# Appendix: Deposition maximum and etching crossover for germanium tetrachloride in hydrogen

## A.1 Quantities and result

Germanium tetrachloride enters a reactor with partial pressure $p_0$ in excess hydrogen of partial pressure $P=p_{\mathrm{H_2}}$. The gas leaves in equilibrium with solid germanium. Its chlorine is then held by two species, HCl with partial pressure $x$ and GeCl$_2$ with partial pressure $g$. The equilibrium is written in the etching direction,

$$\mathrm{Ge(s)+2\,HCl\rightleftharpoons GeCl_2+H_2},\qquad K=\frac{gP}{x^2}. \tag{A1}$$

The constant $K$ is dimensionless, because two molecules of gas stand on each side. The hydrogen pressure and the equilibrium constant thus set one scale of pressure,

$$s=\frac{P}{K},\qquad g=\frac{x^2}{s}. \tag{A2}$$

The yield $y$ is the amount of germanium passed from the gas to the solid, expressed as the partial pressure that the same number of gas molecules would have. It is positive for deposition and negative for etching. It is an amount per volume of gas, and the fraction of the inlet germanium that is deposited is $y/p_0$. Excess hydrogen means here that $P$ and the total amount of gas are taken as unchanged by the reactions. At a fixed hydrogen flow $F$, in moles per time, germanium is then deposited at the molar rate $Fy/P$, so the rate and the yield have their maximum at the same inlet pressure.

The result is

$$y_{\max}=\frac{1}{32}\,\frac{P}{K}\quad\text{at}\quad p_0=\frac{3}{32}\,\frac{P}{K},\qquad y=0\quad\text{at}\quad p_0=\frac{1}{4}\,\frac{P}{K}. \tag{A3}$$

Below the last pressure germanium is deposited, and above it germanium is etched. The first derivation solves the atom balances for the yield as a function of the inlet pressure and differentiates it. The second uses the free energy of the deposition reaction and bounds the yield by an algebraic inequality, without differentiating with respect to the inlet pressure.

## A.2 First derivation: atom balances and the yield curve

**Balances.** Each inlet molecule brings four chlorine atoms and one germanium atom. Chlorine leaves in HCl and GeCl$_2$, and germanium leaves in GeCl$_2$ or stays in the solid:

$$4p_0=x+2g,\qquad y=p_0-g. \tag{A4}$$

With $g=x^2/s$ the chlorine balance becomes a quadratic equation for the HCl pressure,

$$\frac{2x^2}{s}+x-4p_0=0 .$$

The product of its roots is negative, so one root is positive. That root is

$$x=\frac{s}{4}\left(\sqrt{1+\frac{32p_0}{s}}-1\right). \tag{A5}$$

The chlorine balance also gives $g=2p_0-x/2$. Inserted in the germanium balance, this yields $y=x/2-p_0$, and therefore

$$y(p_0)=\frac{s}{8}\left(\sqrt{1+\frac{32p_0}{s}}-1\right)-p_0. \tag{A6}$$

**Maximum.** The first two derivatives are

$$\frac{dy}{dp_0}=\frac{2}{\sqrt{1+32p_0/s}}-1,\qquad
\frac{d^2y}{dp_0^2}=-\frac{32}{s}\left(1+\frac{32p_0}{s}\right)^{-3/2}.$$

The second derivative is negative at every inlet pressure. The curve is therefore concave, and a zero of its slope is its one maximum. The slope vanishes when the square root equals 2, which means $32p_0/s=3$. Hence

$$p_0=\frac{3s}{32},\qquad y_{\max}=\frac{s}{8}(2-1)-\frac{3s}{32}=\frac{s}{32}.$$

With $s=P/K$ these are the first two statements of (A3).

**Crossover.** Setting $y=0$ in (A6) gives

$$\sqrt{1+\frac{32p_0}{s}}=1+\frac{8p_0}{s}.$$

Both sides are positive, so squaring introduces no further root. It gives

$$\frac{32p_0}{s}=\frac{16p_0}{s}+\frac{64p_0^2}{s^2},$$

with the solutions $p_0=0$ and $p_0=s/4$. A concave curve that vanishes at these two pressures is positive between them and negative beyond the second. The crossover is thus at $p_0=s/4$, with deposition below and etching above.

**Reactions along the curve.** The slope $dy/dp_0$ states what becomes of a small addition of GeCl$_4$. At vanishing inlet pressure the slope is 1, and the addition is fully reduced:

$$\mathrm{GeCl_4+2\,H_2\rightarrow Ge+4\,HCl}.$$

At the maximum the slope is 0. The addition leaves the amount of solid unchanged, and its germanium leaves as dichloride:

$$\mathrm{GeCl_4+H_2\rightarrow GeCl_2+2\,HCl}.$$

As $p_0/s$ grows without bound the slope tends to $-1$. Each added molecule then removes one germanium atom from the solid:

$$\mathrm{GeCl_4+Ge\rightarrow 2\,GeCl_2}.$$

The maximum thus lies where the added tetrachloride passes from net deposition to net removal. The crossover lies at a higher pressure, where the accumulated removal has consumed the accumulated deposition. The ratio of the two inlet pressures is $8/3$, whatever the values of $P$ and $K$.

**Deposited fraction.** From (A4) and (A2), $p_0=x/4+x^2/(2s)$ and $y=x/4-x^2/(2s)$, so that

$$\frac{y}{p_0}=\frac{s-2x}{s+2x}.$$

This fraction falls steadily as $x$ rises, and by (A5) $x$ rises with $p_0$. The fraction starts from 1 at vanishing inlet pressure and has no maximum at a positive one. Where the amount deposited is greatest, $x=s/4$ and the fraction is $1/3$. Two thirds of the inlet germanium then leave as GeCl$_2$.

## A.3 Second derivation: reaction free energy and a bound

**Reference gas.** Let the tetrachloride first be reduced to dichloride without any exchange with the solid,

$$\mathrm{GeCl_4+H_2\rightarrow GeCl_2+2\,HCl}.$$

This gas contains GeCl$_2$ at $p_0$ and HCl at $2p_0$. Germanium then passes to the solid by

$$\mathrm{GeCl_2+H_2\rightarrow Ge(s)+2\,HCl}, \tag{A7}$$

the reverse of (A1). After a transfer $y$ of either sign the partial pressures are

$$g=p_0-y,\qquad x=2(p_0+y),\qquad -p_0<y<p_0 .$$

The path through the reference gas is a choice of bookkeeping. Free energy is a function of state, so the equilibrium does not depend on the path.

**Free energy.** For ideal gases the chemical potentials are $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, and that of the solid is constant. The standard free energy of (A7) is $+RT\ln K$, because $K$ belongs to the reverse reaction. The free energy of (A7) per mole is therefore

$$\Delta G(y)=RT\ln\frac{Kx^2}{gP}=RT\ln\frac{4(p_0+y)^2}{s(p_0-y)}. \tag{A8}$$

At constant temperature and total pressure, (A7) proceeds forward while $\Delta G<0$ and backward while $\Delta G>0$. The derivative

$$\frac{1}{RT}\frac{d\,\Delta G}{dy}=\frac{2}{p_0+y}+\frac{1}{p_0-y}$$

is positive. As $y$ goes from $-p_0$ to $p_0$, $\Delta G$ rises from $-\infty$ to $+\infty$ and passes through zero once. That zero is the equilibrium yield.

The same statement can be made with a potential. The function

$$\Phi(y)=g\left(\ln\frac{g}{s}-1\right)+x\left(\ln\frac{x}{s}-1\right)$$

has the derivative $\Delta G/(RT)$ with respect to $y$. A transfer $dy$ in a gas volume $V$ amounts to $V\,dy/(RT)$ moles, so $V\Phi$ is the Gibbs energy of gas and solid up to a constant. The equilibrium yield is the minimum of $\Phi$, and the minimum is unique because $\Phi$ is convex.

**Crossover.** The sign of the equilibrium yield follows from the reference gas alone. Since $\Delta G$ rises with $y$, its zero lies at positive $y$ when $\Delta G(0)<0$ and at negative $y$ when $\Delta G(0)>0$. From (A8),

$$\Delta G(0)=RT\ln\frac{4p_0}{s}. \tag{A9}$$

This is negative for $p_0<s/4$ and positive for $p_0>s/4$. Deposition therefore changes to etching at $p_0=s/4$. No equation for the equilibrium composition had to be solved.

**Maximum.** At equilibrium $\Delta G=0$, which by (A8) means

$$4(p_0+y)^2=s(p_0-y). \tag{A10}$$

The square on the left can be split by the identity

$$(p_0+y)^2=8y(p_0-y)+(p_0-3y)^2,$$

as both sides expand to $p_0^2+2p_0y+y^2$. Insertion in (A10) and division by $32(p_0-y)$, which is positive, give

$$\frac{s}{32}-y=\frac{(p_0-3y)^2}{8(p_0-y)}\ge 0. \tag{A11}$$

No inlet pressure can thus yield more than $s/32$. Equality requires $p_0=3y$, hence $y=s/32$ and $p_0=3s/32$. These values satisfy (A10), since both of its sides equal $s^2/16$. The bound is therefore attained, and with $s=P/K$ it is the maximum of (A3).

**Two feeds for one yield.** Equation (A10) is also quadratic in $p_0$ at given $y$, with the solutions

$$p_0=\frac{s}{8}-y\pm\frac{s}{8}\sqrt{1-\frac{32y}{s}}. \tag{A12}$$

For $0<y<s/32$ there are two inlet pressures with the same yield, one on each side of the maximum. The two merge at $y=s/32$. At $y=0$ they become 0 and $s/4$, in agreement with the crossover found from (A9). The richer feed sends more germanium out as GeCl$_2$, because $g=p_0-y$ is larger at the same $y$.

## A.4 A numerical case

Consider a model reactor at 700 °C with hydrogen at atmospheric pressure, $P$ = 101325 Pa, and an assumed equilibrium constant $K$ = 10. The results below are those of the model. The scale of pressure is $s$ = 1.01 × 10⁴ Pa. The yield has its maximum of 317 Pa at an inlet pressure of 950 Pa, and the crossover lies at 2530 Pa.

The table gives the equilibrium gas at these two inlet pressures and at two chosen ones. All pressures are in Pa.

| Inlet $p_0$ | HCl, $x$ | GeCl$_2$, $g$ | Yield $y$ | Fraction $y/p_0$ |
|---|---|---|---|---|
| 400 | 1280 | 161 | 239 | 0.597 |
| 950 | 2530 | 633 | 317 | 1/3 |
| 2530 | 5070 | 2530 | 0 | 0 |
| 4000 | 6820 | 4590 | −590 | −0.148 |

The free energy (A9) of the reference gas is −14.9 kJ/mol in the first row and 3.70 kJ/mol in the last. Its signs agree with deposition in the one and etching in the other.

Half of the maximum yield is reached, by (A12), at inlet pressures of 213 Pa and 2000 Pa. The change from the leaner to the richer of these feeds raises the consumption of tetrachloride by a factor of 9.42 and leaves the deposited amount as it was.

How does the yield change as more tetrachloride is fed to the reactor? The figure shows $y$ against the inlet pressure $p_0$ at fixed $P$ = 101325 Pa and $K$ = 10. The yield rises steeply to its maximum at 950 Pa, then falls more slowly and passes through zero at 2530 Pa, beyond which germanium is etched.

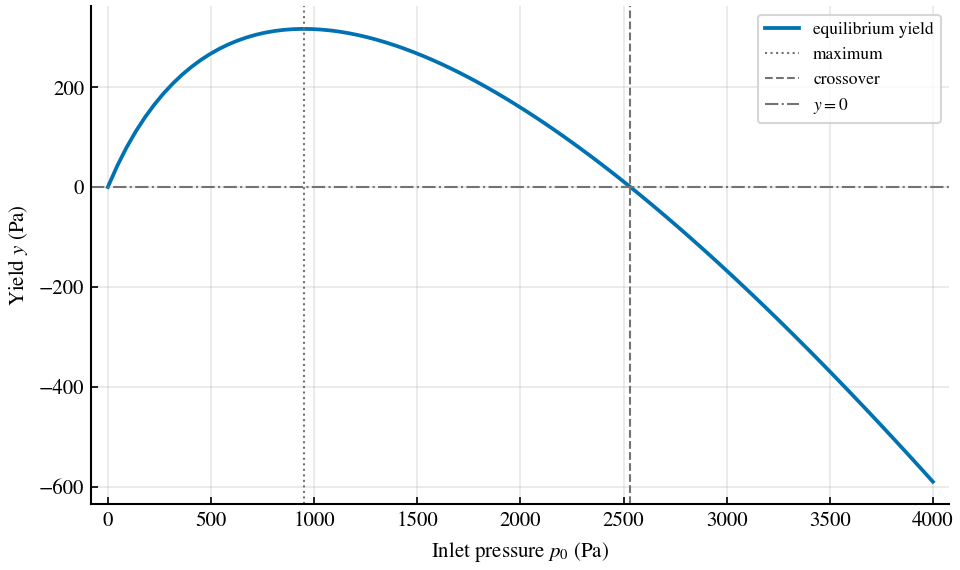

All pressures in (A3) are proportional to $P/K$. Doubling the hydrogen pressure at fixed temperature doubles the maximum yield and both characteristic inlet pressures. A change of temperature acts through $K$. With the standard enthalpy $\Delta H^\circ$ of the etching reaction (A1), van 't Hoff's equation gives at fixed $P$

$$\frac{d\ln(P/K)}{dT}=-\frac{\Delta H^\circ}{RT^2}.$$

If the etching reaction is endothermic, a higher temperature lowers the crossover and the maximum yield by the same factor. If it is exothermic, both rise.

## A.5 What each route assumes

**Premises of both routes.**

- The tetrachloride is fully converted, and GeCl$_2$ and HCl hold all the chlorine in the outlet gas. GeCl$_2$ is also the one germanium species in that gas.
- The outlet gas is in equilibrium with pure solid germanium of unit activity. For negative $y$ the solid must contain enough germanium to supply the amount removed.
- Temperature is uniform, so one value of $K$ applies.
- Hydrogen is in excess, so its partial pressure and the total amount of gas are constant.

**Premises of the first route.** The balances (A4) express the conservation of atoms. The equilibrium enters as the given relation (A1) between the pressures. The route needs no expression for the free energy of a gas away from equilibrium. In return it gives the whole curve (A6), including its slope.

**Premises of the second route.** The chemical potentials are those of ideal gases also away from equilibrium, and the direction of reaction follows from the second law at constant temperature and total pressure. The relation (A1) is then a consequence, as the condition $\Delta G=0$. The crossover rests on the sign of $\Delta G(0)$, which gives the sign of the equilibrium yield. The maximum rests on the equilibrium condition (A10).

**The premise of excess hydrogen.** This premise can be removed. Count amounts per mole of hydrogen fed: $r$ moles of GeCl$_4$ enter, $a$ moles of HCl and $b$ moles of GeCl$_2$ leave, and $w=r-b$ moles of germanium are deposited. Each mole of HCl takes up half a mole of hydrogen, so $v=1-a/2$ moles of hydrogen remain. The total amount of gas cancels from $K$, because (A1) has as many gas molecules on the left as on the right. Hence

$$K=\frac{bv}{a^2},\qquad 4r=a+2b,\qquad w=\frac a4-\frac b2 .$$

Let $\sigma=1/K$. At the crossover $b=r$ and $a=2r$, so $4r^2=\sigma r(1-r)$ and

$$r_{\mathrm c}=\frac{\sigma}{4+\sigma}.$$

For the maximum, $b=a^2/(\sigma v)$ is differentiated with $a=2(1-v)$:

$$\frac{db}{da}=\frac{2(1-v^2)}{\sigma v^2}.$$

This grows as $a$ grows and $v$ falls, so $w$ is concave in $a$. Since $r=a/4+b/2$ rises with $a$, the maximum over $a$ is the maximum over the feed. The condition $dw/da=0$ means $db/da=1/2$, which gives

$$v=\sqrt{\frac{4}{4+\sigma}},\qquad w_{\max}=\frac{1-v}{2(1+v)},\qquad r_{\mathrm m}=\frac{(1-v)(1+2v)}{2(1+v)}.$$

For large $K$, $\sigma$ is small and $1-v$ tends to $\sigma/8$. The three quantities $r_{\mathrm c}$, $w_{\max}$ and $r_{\mathrm m}$ then tend to $\sigma/4$, $\sigma/32$ and $3\sigma/32$, which is (A3) divided by the inlet hydrogen pressure.

In the model with $K$ = 10, the crossover lies at $r_{\mathrm c}$ = 0.0244, and (A3) places it 2.50 percent higher. The maximum yield is $w_{\max}$ = 0.00309 at $r_{\mathrm m}$ = 0.00918. Here (A3) is higher by 1.25 percent in the yield and by 2.08 percent in the feed.